# How long may a die be before its current crowds to one end?

Dear colleague,

Take a silicon carbide MOSFET in linear mode, below its zero-temperature-coefficient (ZTC) point. Its current density rises with temperature, so a warm region draws more current and heats further. Sideways conduction opposes this, and it does so more weakly on a longer die. The problem below finds the length at which sideways conduction and cooling through the back face together just balance the extra heating, then applies it to two dies of equal area.

**Conventions.** "Linear mode" means that the drain voltage $V$ is high and the channel is saturated, so the gate sets the current. The ZTC point is the bias at which $\partial J/\partial T=0$ at fixed gate and drain voltages. $J$ is the current per die area.

## Problem

A supply holds the drain voltage at $V=$ 400 V. A control loop adjusts the common gate voltage $V_g$ so that the total current stays fixed, with a mean density $J=$ 1 A/cm². The coolant is at $T_c=$ 300 K and the die thickness is $h=$ 0.35 mm. Two dies are offered:

- a square, 3 mm by 3 mm;
- a bar, 6 mm by 1.5 mm.

The following parameters are assumed for a model device:

- thermal conductivity $k=$ 300 W/(m K);
- heat capacity per volume $C=$ 3 J/(cm³ K);
- cooling coefficient of the back face $H=$ 5 W/(cm² K), acting locally and independent of temperature;
- gain factor $\beta=$ 20 A/(cm² V²) at the operating temperature;
- threshold shift $\varphi=-dV_{th}/dT=$ 5 mV/K;
- gain exponent $r=$ 2, with $\beta\propto T^{-r}$.

The edges of the die are thermally insulated, and all material parameters are the same across it.

(a) Show that the device is below its ZTC point, and find $b=(\partial J/\partial T)_{V_g,V}$.

(b) Derive the critical length for small disturbances, taking the temperature as uniform through the thickness.

(c) Decide which die is stable, and find how fast a disturbance grows or decays.

(d) Drop the assumption of uniform temperature through the thickness. Do the decisions in (c) survive?

## Solution

### (a) The temperature slope of the current

In the uniform state, the heat produced per area equals the heat removed per area:

$$VJ=H(T_u-T_c),\qquad T_u=T_c+\frac{VJ}{H}.$$

This gives $T_u=$ 380 K. The saturated channel is modelled by

$$J=\frac{\beta(T)}{2}\,u^2,\qquad u=V_g-V_{th}(T).$$

The overdrive is therefore $u=\sqrt{2J/\beta}=$ 0.316 V. It is smaller than $V$, as saturation in this model requires. When $T$ rises at fixed $V_g$, $u$ rises at the rate $\varphi$ and $\beta$ falls at the relative rate $r/T$. Hence

$$b=J\left(\frac{2\varphi}{u}-\frac{r}{T_u}\right).$$

The bracket vanishes at the overdrive $u_Z=2\varphi T_u/r=$ 1.90 V, which corresponds to a current density of 36.1 A/cm² at the same temperature. The operating point lies below both values, so $b$ is positive:

$$b=\;$$ 0.0264 A/(cm² K).

Multiplication by the drain voltage gives the extra heating per area and per kelvin, $Vb=$ 10.5 W/(cm² K). This exceeds $H$, so local cooling alone can't hold the uniform state against an uneven disturbance.

### (b) The critical length

Let the die have sides $W\ge L$ along $x$ and $y$, and write $T=T_u+\theta(x,y,t)$ with small $\theta$. The current density then changes by

$$\delta J=b\,\theta+g\,\delta V_g,\qquad g=\left(\frac{\partial J}{\partial V_g}\right)_{T,V}.$$

The gate voltage is common to the whole die, so $\delta V_g$ doesn't depend on position. Fixed total current requires the area average of $\delta J$ to vanish. With $\langle\theta\rangle$ as the area average of $\theta$, this means $g\,\delta V_g=-b\langle\theta\rangle$, and

$$\delta J=b\,(\theta-\langle\theta\rangle).$$

The linearised heat balance per area is

$$Ch\,\frac{\partial\theta}{\partial t}=kh\left(\frac{\partial^2\theta}{\partial x^2}+\frac{\partial^2\theta}{\partial y^2}\right)-H\theta+Vb\,(\theta-\langle\theta\rangle).$$

Insulated edges demand zero normal slope. Every disturbance is therefore a sum of the modes

$$\theta_{mn}=\cos\frac{m\pi x}{W}\,\cos\frac{n\pi y}{L}\,e^{\sigma t},\qquad m,n=0,1,2,\dots$$

The uniform mode, $m=n=0$, equals its own average. Its electrical term cancels, and it decays at the rate $H/(Ch)$. Every other mode has zero average, so

$$Ch\,\sigma_{mn}=Vb-H-kh\pi^2\left(\frac{m^2}{W^2}+\frac{n^2}{L^2}\right).$$

The conduction term is smallest for one half-wave along the longest side, $m=1$, $n=0$. The uniform state is thus stable when

$$Vb<H+\frac{kh\pi^2}{W^2}.$$

If $Vb\le H$, this holds for every length. If $Vb>H$, it holds for $W<W_c$, where

$$\boxed{W_c=\pi\sqrt{\frac{kh}{Vb-H}}}$$

For the model device, the two quantities under the root are

- $kh=$ 0.105 W/K;
- $Vb-H=$ 5.54 × 10⁴ W/(m² K).

Their quotient has the unit m², and its root times $\pi$ gives $W_c=$ 4.32 mm. With the temperature taken as uniform through the thickness, a small disturbance with $m=1$, $n=0$ grows if the longest side exceeds this length.

The derivation also shows what the control loop does. For the modes with zero average, $\delta V_g=0$: to first order, neither the total current nor the gate voltage reveals the growing pattern. If $V_g$ were held fixed instead, the averaging term would be absent. The uniform mode would then have the rate $(Vb-H)/(Ch)$, which is positive here for a die of any size. Current control removes that uniform runaway but leaves the uneven one.

### (c) The two dies

Both dies have an area of 9 mm² and carry 90 mA. They therefore share the same $T_u$, $b$ and $W_c$. Their slowest-decaying or fastest-growing uneven mode has the rate

$$\sigma_{10}=\frac{Vb-H-kh\pi^2/W^2}{Ch}.$$

| Die | Longest side (mm) | $\sigma_{10}$ (1/s) | Uniform state |
|---|---|---|---|
| Square | 3 | −56.9 | stable |
| Bar | 6 | 25.4 | unstable |

On the square, this disturbance shrinks by a factor $e$ in 17.6 ms. On the bar, it grows by a factor $e$ in 39.4 ms while it remains small.

The bar has one growing mode. Its next mode along $x$ has half-waves of length $W/2$, which is shorter than $W_c$, and its short side is also shorter than $W_c$. All modes other than $m=1$, $n=0$ therefore decay. Since $\delta J=b\theta$ for the growing mode, the current rises towards one end of the bar and falls towards the other. The sign of the initial disturbance selects the end.

### (d) Temperature variation through the thickness

Now let the heat enter at the front face, $z=h$, and leave through the back face, $z=0$. To keep the front at $T_u$, and hence $b$ unchanged, the coolant must be colder by $VJh/k=$ 4.67 K.

For an uneven mode with lateral wavenumber $q$, write $\theta=Z(z)\,e^{\sigma t}$ times its lateral cosine pattern. Heat conduction gives

$$Z''=p^2Z,\qquad p^2=q^2+\frac{C\sigma}{k},$$

with the face conditions

$$kZ'(0)=HZ(0),\qquad kZ'(h)=Vb\,Z(h).$$

The first condition is met by $Z=\cosh pz+\dfrac{H}{kp}\sinh pz$. The second then becomes

$$Vb=S(p),\qquad S(p)=\frac{kp\tanh(ph)+H}{1+\dfrac{H}{kp}\tanh(ph)}.$$

To read stability from this equation, note that $S(p)$ is the minimum of

$$k\int_0^h\left(Z'^2+p^2Z^2\right)dz+H\,Z(0)^2$$

over profiles with $Z(h)=1$. The integrand increases with $p^2$, so $S$ increases with $p$; it also grows without bound. The boundary-value problem is symmetric, so $\sigma$ is real. A growing solution needs $p>q$, and one exists if and only if $Vb>S(q)$. The smallest nonzero $q$ is $\pi/W$, so the longest side again decides, and the stability condition is

$$Vb<S(\pi/W).$$

When $Hh/k$ and $(qh)^2$ are both small, the leading terms of $S(q)$ are $H+khq^2$, which recovers the result of (b).

Solving $Vb=S(\pi/W)$ numerically for the model device gives a critical length of 4.06 mm. This is 6.1 percent below the value from (b). It still lies between the longest sides of the two dies, so both decisions survive: **the square is stable and the bar is unstable**, although they have equal area and carry equal current.

Compared with the rate $\sigma_{10}$ for a temperature uniform through the thickness, the rate from $Vb=S(p)$ is higher at every length shown, and so it crosses zero at a shorter side. Both are plotted against the longest side $W$, with $V=$ 400 V, $J=$ 1 A/cm², $h=$ 0.35 mm and the front face at $T_u=$ 380 K held fixed. At the marked lengths of the two dies the curves agree in sign: negative for the square, positive for the bar.

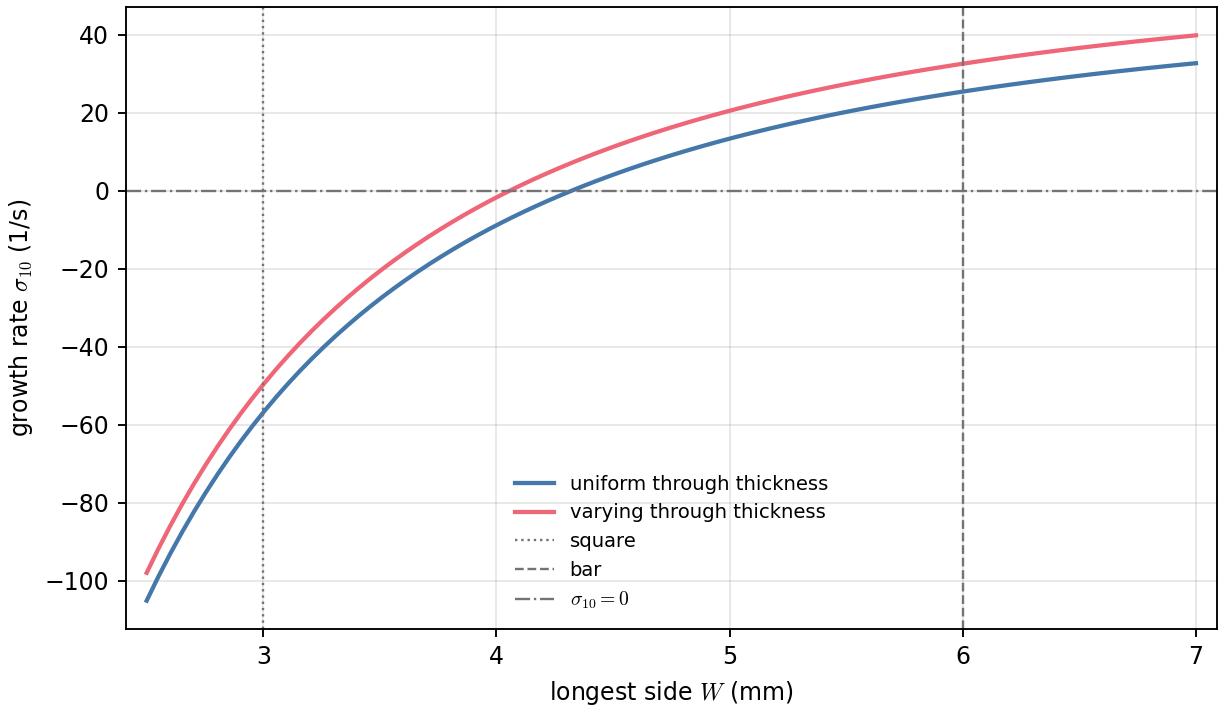

